# Quasiparticle damping by phonon emission and absorption

**Premises and conventions.** The metal is in its normal state. The electron energy $\omega$ and the band energy $\xi$ are measured from the Fermi level. They and the phonon energy $\Omega>0$ are energies, not angular frequencies. The band is infinitely wide, with a constant density of states $N_0$ per spin, and integrals over electron energy are cut off symmetrically. The phonons are harmonic and in equilibrium at temperature $T$. With $\beta=1/k_BT$, the Bose and Fermi functions are

$$n(\Omega)=\frac{1}{e^{\beta\Omega}-1},\qquad f(\omega)=\frac{1}{e^{\beta\omega}+1},\qquad 1-f(\omega)=f(-\omega).$$

Let $g_{\mathbf{kk}'\nu}$ be the matrix element for scattering from $\mathbf k$ to $\mathbf k'$ by a phonon of branch $\nu$. The Eliashberg function is the Fermi-surface average

$$\alpha^2F(\Omega)=N_0\Big\langle\sum_\nu|g_{\mathbf{kk}'\nu}|^2\,\delta(\Omega-\Omega_{\mathbf k-\mathbf k',\nu})\Big\rangle_{\rm FS}\ge 0 .$$

It is taken to be the same for every initial state and independent of the electron energies and of $T$. The coupling constant and the mean square phonon energy,

$$\lambda=2\int_0^\infty\frac{\alpha^2F(\Omega)}{\Omega}\,d\Omega,\qquad \overline{\Omega^2}=\frac{2}{\lambda}\int_0^\infty\Omega\,\alpha^2F(\Omega)\,d\Omega ,$$

are assumed finite. The retarded Green function is $G=1/(\omega-\xi-\Sigma)$, and the linewidth is defined as $\Gamma=-2\,\mathrm{Im}\,\Sigma$.

## Problem 1. Four scattering processes

One electron state of energy $\omega$ has occupation $p$, while all other states are in equilibrium. Use Fermi's golden rule to find the rate $1/\tau$ at which $p$ returns to equilibrium.

**Solution.** Emission of a phonon carries the factor $n+1$ and absorption the factor $n$, where $n=n(\Omega)$. The partner state must be empty if the electron leaves the given state, and filled if an electron enters it. This gives four weights:

| Process | Partner energy | Weight |
|---|---|---|
| out, by emission | $\omega-\Omega$ | $(n+1)[1-f(\omega-\Omega)]$ |
| out, by absorption | $\omega+\Omega$ | $n[1-f(\omega+\Omega)]$ |
| in, by absorption | $\omega-\Omega$ | $nf(\omega-\Omega)$ |
| in, by emission | $\omega+\Omega$ | $(n+1)f(\omega+\Omega)$ |

The sum over partner states becomes $N_0\int d\xi'$ times a Fermi-surface average, and the delta function of energy conservation removes the integral over $\xi'$. Each process therefore has the rate $(2\pi/\hbar)\int d\Omega\,\alpha^2F(\Omega)$, with its weight in the integrand. Call the sum of the first two rates $W_{\rm out}$ and the sum of the last two $W_{\rm in}$. Then

$$\frac{dp}{dt}=-W_{\rm out}\,p+W_{\rm in}(1-p).$$

For either partner energy the ratio of the inward to the outward weight is $e^{-\beta\omega}$. The stationary occupation $W_{\rm in}/(W_{\rm in}+W_{\rm out})$ is thus $f(\omega)$, and a deviation from it decays at the rate $1/\tau=W_{\rm out}+W_{\rm in}$.

Adding the weights that share a partner energy cancels the products $nf$:

$$(n+1)[1-f(\omega-\Omega)]+nf(\omega-\Omega)=n+f(\Omega-\omega),$$

$$n[1-f(\omega+\Omega)]+(n+1)f(\omega+\Omega)=n+f(\Omega+\omega).$$

Hence

$$\frac{\hbar}{\tau}=2\pi\int_0^\infty d\Omega\,\alpha^2F(\Omega)\,\big[2n(\Omega)+f(\Omega+\omega)+f(\Omega-\omega)\big].\tag{1}$$

## Problem 2. The self-energy

With vertex corrections omitted, the normal-state Eliashberg equation at the Matsubara energies $\omega_m=(2m+1)\pi/\beta$ is

$$\Sigma(i\omega_l)=\frac1\beta\sum_m\int_0^\infty d\Omega\,\frac{2\Omega\,\alpha^2F(\Omega)}{(\omega_l-\omega_m)^2+\Omega^2}\int d\xi\,G(\xi,i\omega_m),$$

where $G$ itself contains $\Sigma$. Continue this equation to real energies, find $\mathrm{Im}\,\Sigma$, and compare it with Eq. (1).

**Solution.** Insert the spectral representation $G(\xi,i\omega_m)=\int d\varepsilon\,A(\xi,\varepsilon)/(i\omega_m-\varepsilon)$, with

$$A(\xi,\varepsilon)=\frac1\pi\,\frac{\Gamma(\varepsilon)/2}{[\varepsilon-\xi-\mathrm{Re}\,\Sigma(\varepsilon)]^2+\Gamma(\varepsilon)^2/4}.\tag{2}$$

Since $\Sigma$ does not depend on $\xi$, the function $A$ is a Lorentzian of unit area in $\xi$. Thus $\int d\xi\,A=1$, and $\Sigma$ drops out of the right-hand side of the equation.

The remaining sum is $\beta^{-1}\sum_m h(i\omega_m)$, with

$$h(z)=\left[\frac{1}{z-i\omega_l+\Omega}-\frac{1}{z-i\omega_l-\Omega}\right]\frac{1}{z-\varepsilon}.$$

The function $f(z)$ has poles of residue $-1/\beta$ at $z=i\omega_m$, and $h$ falls off as $z^{-3}$. By the residue theorem the sum equals the total residue of $hf$ at the three poles of $h$, namely $z=\varepsilon$ and $z=i\omega_l\mp\Omega$. With $f(i\omega_l-\Omega)=n+1$ and $f(i\omega_l+\Omega)=-n$,

$$\frac1\beta\sum_m h(i\omega_m)=\frac{n+1-f(\varepsilon)}{i\omega_l-\varepsilon-\Omega}+\frac{n+f(\varepsilon)}{i\omega_l-\varepsilon+\Omega}.$$

The replacement $i\omega_l\to\omega+i0$ now gives the retarded self-energy,

$$\Sigma(\omega,T)=\int_0^\infty d\Omega\,\alpha^2F(\Omega)\int d\varepsilon\left[\frac{n+1-f(\varepsilon)}{\omega-\varepsilon-\Omega+i0}+\frac{n+f(\varepsilon)}{\omega-\varepsilon+\Omega+i0}\right].\tag{3}$$

Because $\mathrm{Im}\,(u+i0)^{-1}=-\pi\delta(u)$, the imaginary part picks out $\varepsilon=\omega-\Omega$ in the first term and $\varepsilon=\omega+\Omega$ in the second:

$$\boxed{-\mathrm{Im}\,\Sigma(\omega,T)=\pi\int_0^\infty d\Omega\,\alpha^2F(\Omega)\,\big[2n(\Omega)+f(\Omega+\omega)+f(\Omega-\omega)\big]}\tag{4}$$

Comparison with Eq. (1) gives $\Gamma=-2\,\mathrm{Im}\,\Sigma=\hbar/\tau$. The linewidth is even in $\omega$, so electrons and holes are damped equally. Equation (4) solves the self-consistent equation without an expansion in $\lambda$.

## Problem 3. Zero temperature

Evaluate Eq. (4) at $T=0$. Then specialise to a Debye spectrum, defined by $\alpha^2F\propto\Omega^2$ up to $\Omega_D=k_B\Theta_D$ and $\alpha^2F=0$ above.

**Solution.** At $T=0$ the Bose function vanishes, so there is no absorption. The sum $f(\Omega+\omega)+f(\Omega-\omega)$ is 1 for $\Omega<|\omega|$ and 0 for $\Omega>|\omega|$. Therefore

$$-\mathrm{Im}\,\Sigma(\omega,0)=\pi\int_0^{|\omega|}\alpha^2F(\Omega)\,d\Omega .$$

The upper limit expresses the Pauli principle: an electron cannot emit a phonon that would take it below the Fermi level.

For $\alpha^2F=C\Omega^2$ the definition of $\lambda$ gives $\lambda=C\Omega_D^2$. The Debye spectrum and its mean square energy are thus

$$\alpha^2F(\Omega)=\lambda\frac{\Omega^2}{\Omega_D^2}\quad(\Omega<\Omega_D),\qquad \overline{\Omega^2}=\frac{\Omega_D^2}{2}.\tag{5}$$

Integration yields

$$-\mathrm{Im}\,\Sigma(\omega,0)=\begin{cases}\dfrac{\pi\lambda|\omega|^3}{3\Omega_D^2}, & |\omega|\le\Omega_D,\\[2ex] \dfrac{\pi\lambda\Omega_D}{3}, & |\omega|\ge\Omega_D .\end{cases}\tag{6}$$

The ratio $\Gamma/|\omega|$ vanishes as $\omega^2$ at the Fermi level. Above $\Omega_D$ every phonon of the spectrum can be emitted, and the damping is constant.

## Problem 4. The Fermi level at finite temperature

Find $\Gamma(0,T)$ and the share of each of the four processes in it. For the Debye spectrum, find its limiting form for $T\ll\Theta_D$.

**Solution.** Put $x=\beta\Omega$. At $\omega=0$ the four weights of Problem 1 reduce to $(n+1)f(\Omega)$ or $n[1-f(\Omega)]$, and these are equal:

$$(n+1)f(\Omega)=n[1-f(\Omega)]=\frac{e^x}{e^{2x}-1}=\frac{1}{2\sinh x}.$$

Each process supplies one quarter of the linewidth. Their sum is

$$\Gamma(0,T)=4\pi\int_0^\infty\frac{\alpha^2F(\Omega)}{\sinh\beta\Omega}\,d\Omega .$$

With the spectrum (5) this becomes

$$\Gamma(0,T)=4\pi\lambda k_BT\left(\frac{T}{\Theta_D}\right)^2\int_0^{\Theta_D/T}\frac{x^2\,dx}{\sinh x}.\tag{7}$$

For $T/\Theta_D\to0$ the upper limit goes to infinity. Expand $1/\sinh x=2\sum_{j\ge0}e^{-(2j+1)x}$ and use $\sum_{j\ge0}(2j+1)^{-3}=7\zeta(3)/8$, where $\zeta$ is the Riemann zeta function. The integral is then $4\sum_{j\ge0}(2j+1)^{-3}=7\zeta(3)/2$, so

$$\Gamma(0,T)\simeq14\pi\zeta(3)\,\lambda\,\frac{(k_BT)^3}{\Omega_D^2}\qquad(T\ll\Theta_D).$$

## Problem 5. High temperature

Show that $\Gamma$ approaches $2\pi\lambda k_BT$ at high temperature for any shape of the spectrum. Give bounds on the deviation that hold for every $\omega$.

**Solution.** Let $y=\beta\omega$, and call the square bracket of Eq. (4) $B(x,y)$. Use $2n=\coth(x/2)-1$ and $f(\Omega\pm\omega)=\tfrac12-\tfrac12\tanh[(x\pm y)/2]$. The constants cancel, and the two hyperbolic tangents combine to give

$$B(x,y)=\coth\frac x2-\frac{\sinh x}{\cosh x+\cosh y}.\tag{8}$$

At fixed $x>0$ this increases with $|y|$, from $2/\sinh x$ at $y=0$ towards $\coth(x/2)$. The linewidth is therefore smallest at the Fermi level and rises monotonically with $|\omega|$.

Next write Eq. (4) as an average:

$$\frac{\Gamma(\omega,T)}{2\pi\lambda k_BT}=\int_0^\infty d\Omega\,P(\Omega)\,\frac{xB(x,y)}{2},\qquad P(\Omega)=\frac{2\alpha^2F(\Omega)}{\lambda\Omega}.$$

The weight $P$ is non-negative, its integral is 1, and its second moment is $\overline{\Omega^2}$. The averaged quantity $xB/2$ lies between $x/\sinh x$ and $(x/2)\coth(x/2)$.

For the lower bound, $(2j+1)!\ge6^j$ implies

$$\frac{\sinh x}{x}=\sum_{j\ge0}\frac{x^{2j}}{(2j+1)!}\le\frac{1}{1-x^2/6}\qquad(x^2<6).$$

Hence $x/\sinh x\ge1-x^2/6$. This inequality also holds for $x^2\ge6$, where its right-hand side is not positive.

For the upper bound, the partial-fraction expansion of the hyperbolic cotangent and $\sum_{j\ge1}j^{-2}=\pi^2/6$ give

$$\frac x2\coth\frac x2=1+\sum_{j\ge1}\frac{2x^2}{x^2+4\pi^2j^2}\le1+\frac{x^2}{12}.$$

Averaging both inequalities with $P$ yields, for every $\omega$ and every $T>0$,

$$1-\frac{\overline{\Omega^2}}{6(k_BT)^2}\le\frac{\Gamma(\omega,T)}{2\pi\lambda k_BT}\le1+\frac{\overline{\Omega^2}}{12(k_BT)^2}.\tag{9}$$

Both bounds tend to 1 as $T$ grows, so

$$\boxed{\Gamma=-2\,\mathrm{Im}\,\Sigma\simeq2\pi\lambda k_BT\qquad\text{for }(k_BT)^2\gg\overline{\Omega^2}}\tag{10}$$

In this limit the linewidth is independent of $\omega$, and the spectrum enters through the single number $\lambda$.

## Problem 6. The renormalisation factor

Define $\lambda_T=-\partial\,\mathrm{Re}\,\Sigma/\partial\omega$ at $\omega=0$, and $Z=1/(1+\lambda_T)$. Show how $Z$ enters the width of a narrow line. Find $\lambda_T$ at $T=0$, and bound it at finite temperature.

**Solution.** At $\omega=0$ the real parts of the two terms in Eq. (3) cancel under $\varepsilon\to-\varepsilon$, so $\mathrm{Re}\,\Sigma(0,T)=0$. Suppose a line is so narrow, and so near the Fermi level, that $\mathrm{Re}\,\Sigma=-\lambda_T\omega$ and $\Gamma$ is constant across it. Equation (2) then becomes

$$A(\xi,\omega)=\frac Z\pi\,\frac{Z\Gamma/2}{(\omega-Z\xi)^2+(Z\Gamma/2)^2}.$$

Under this premise the full width at half maximum in $\omega$ is $Z\Gamma$. The full width in $\xi$ at fixed $\omega$ is $\Gamma$, as Eq. (2) shows without that premise.

To find $\lambda_T$, differentiate Eq. (3) with respect to $\omega$ and integrate by parts in $\varepsilon$. The Bose terms drop out. Since $f'(\varepsilon)$ is even, the two remaining terms contribute equally:

$$\lambda_T=2\int_0^\infty d\Omega\,\alpha^2F(\Omega)\;\mathrm{Re}\int d\varepsilon\,\frac{-f'(\varepsilon)}{\Omega-\varepsilon+i0}.$$

At $T=0$ we have $-f'=\delta(\varepsilon)$, so $\lambda_T=\lambda$ and $Z=1/(1+\lambda)$.

For $T>0$, use $-f'(\varepsilon)=-\beta^{-1}\sum_m(\varepsilon-i\omega_m)^{-2}$ and close the contour in the lower half-plane. The inner integral equals $(2\pi i/\beta)\sum_{m\ge0}(\Omega+i\omega_m)^{-2}$. Taking the real part gives

$$\lambda_T=\frac{8\pi}{\beta}\int_0^\infty d\Omega\,\alpha^2F(\Omega)\sum_{m\ge0}\frac{\Omega\,\omega_m}{(\Omega^2+\omega_m^2)^2}.$$

Every term is positive, and dropping $\Omega^2$ from the denominator increases it. With the sum of inverse odd cubes from Problem 4,

$$0<\lambda_T\le\frac{7\zeta(3)}{2\pi^2}\,\frac{\lambda\,\overline{\Omega^2}}{(k_BT)^2}.\tag{11}$$

Thus $Z\to1$ at high temperature, and the limit (10) is not to be divided by $1+\lambda$.

## Problem 7. Lead at room temperature

Take lead at $T=$ 300 K with the given coupling constant $\lambda=$ 1.55. Assume the normal state and, as a model, the Debye spectrum (5) with $\Theta_D=$ 105 K, the compiled Debye temperature of lead (listed by Wikipedia).

(a) Find the high-temperature linewidth and the bounds on the true linewidth of the model.

(b) Evaluate $\Gamma(\omega,T)$, compare it with its values at $T=0$, and find $\tau$ at the Fermi level.

(c) Bound $Z$.

(d) Decide how far the answer to (a) depends on the assumed shape of the spectrum.

**Solution.** (a) The energy scales are $k_BT=$ 25.9 meV and $\Omega_D=$ 9.05 meV. Their ratio is $x_D=\Theta_D/T=$ 0.350. Equation (10) gives

$2\pi\lambda k_BT=$ 251.8 meV,

which corresponds to $-\mathrm{Im}\,\Sigma=$ 125.9 meV. With $\overline{\Omega^2}=\Omega_D^2/2$, the bounds (9) become $1-x_D^2/12$ and $1+x_D^2/24$. At every energy the linewidth of the model therefore lies between 249.2 meV and 253.1 meV.

(b) Equations (4), (5) and (8) combine to

$$\Gamma(\omega,T)=\frac{2\pi\lambda k_BT}{x_D^2}\int_0^{x_D}x^2\,B(x,\beta\omega)\,dx ,$$

which reduces to Eq. (7) at $\omega=0$. Numerical integration gives the last column of the table. The middle column is twice Eq. (6), for the normal state of the same model.

| $\omega$ | $\Gamma$ at $T=0$ (meV) | $\Gamma$ at 300 K (meV) |
|---|---|---|
| $0$ | 0 | 249.2 |
| $\Omega_D/2$ | 3.67 | 249.3 |
| $\Omega_D$ | 29.4 | 249.3 |
| $10\,\Omega_D$ | 29.4 | 252.6 |
| $\to\infty$ | 29.4 | 253.1 |

The room-temperature linewidth at the Fermi level is 8.48 times the saturated zero-temperature value. Each of the four processes contributes 62.3 meV to it. The relaxation time of Eq. (1) is $\tau=\hbar/\Gamma(0,T)=$ 2.64 fs.

Repeating the integration of part (b) at other temperatures connects the two columns of the table; the figure shows $\Gamma$ at three energies for the normal state of the model, with $\lambda=$ 1.55 and $\Theta_D=$ 105 K held fixed. For $T\ll\Theta_D$ the linewidth at the Fermi level falls as $T^3$, while at $\omega=\Omega_D/2$ and $\omega\to\infty$ it levels off towards the zero-temperature values of 3.67 meV and 29.4 meV. Above $\Theta_D$ the three curves merge into the line $2\pi\lambda k_BT$ of Eq. (10).

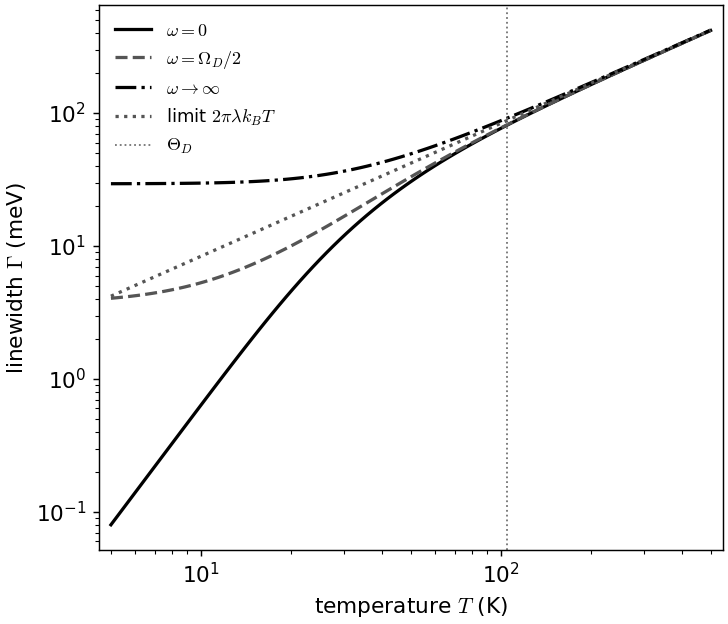

(c) For the Debye spectrum, Eq. (11) reads $\lambda_T\le7\zeta(3)\lambda x_D^2/(4\pi^2)$, and this bound equals 0.0405. Hence $Z$ lies between 0.961 and 1, compared with $Z=$ 0.392 at $T=0$.

(d) Any spectrum that vanishes above $\Omega_D$ has $\overline{\Omega^2}\le\Omega_D^2$. By Eq. (9), the linewidth for any such spectrum with the same $\lambda$ differs from $2\pi\lambda k_BT$ by at most the fraction $x_D^2/6$, or 2.0 %. For the Debye model of lead at 300 K the linewidth at the Fermi level is $\Gamma=$ **249 meV**, which is 1.0 % below the high-temperature value of 252 meV.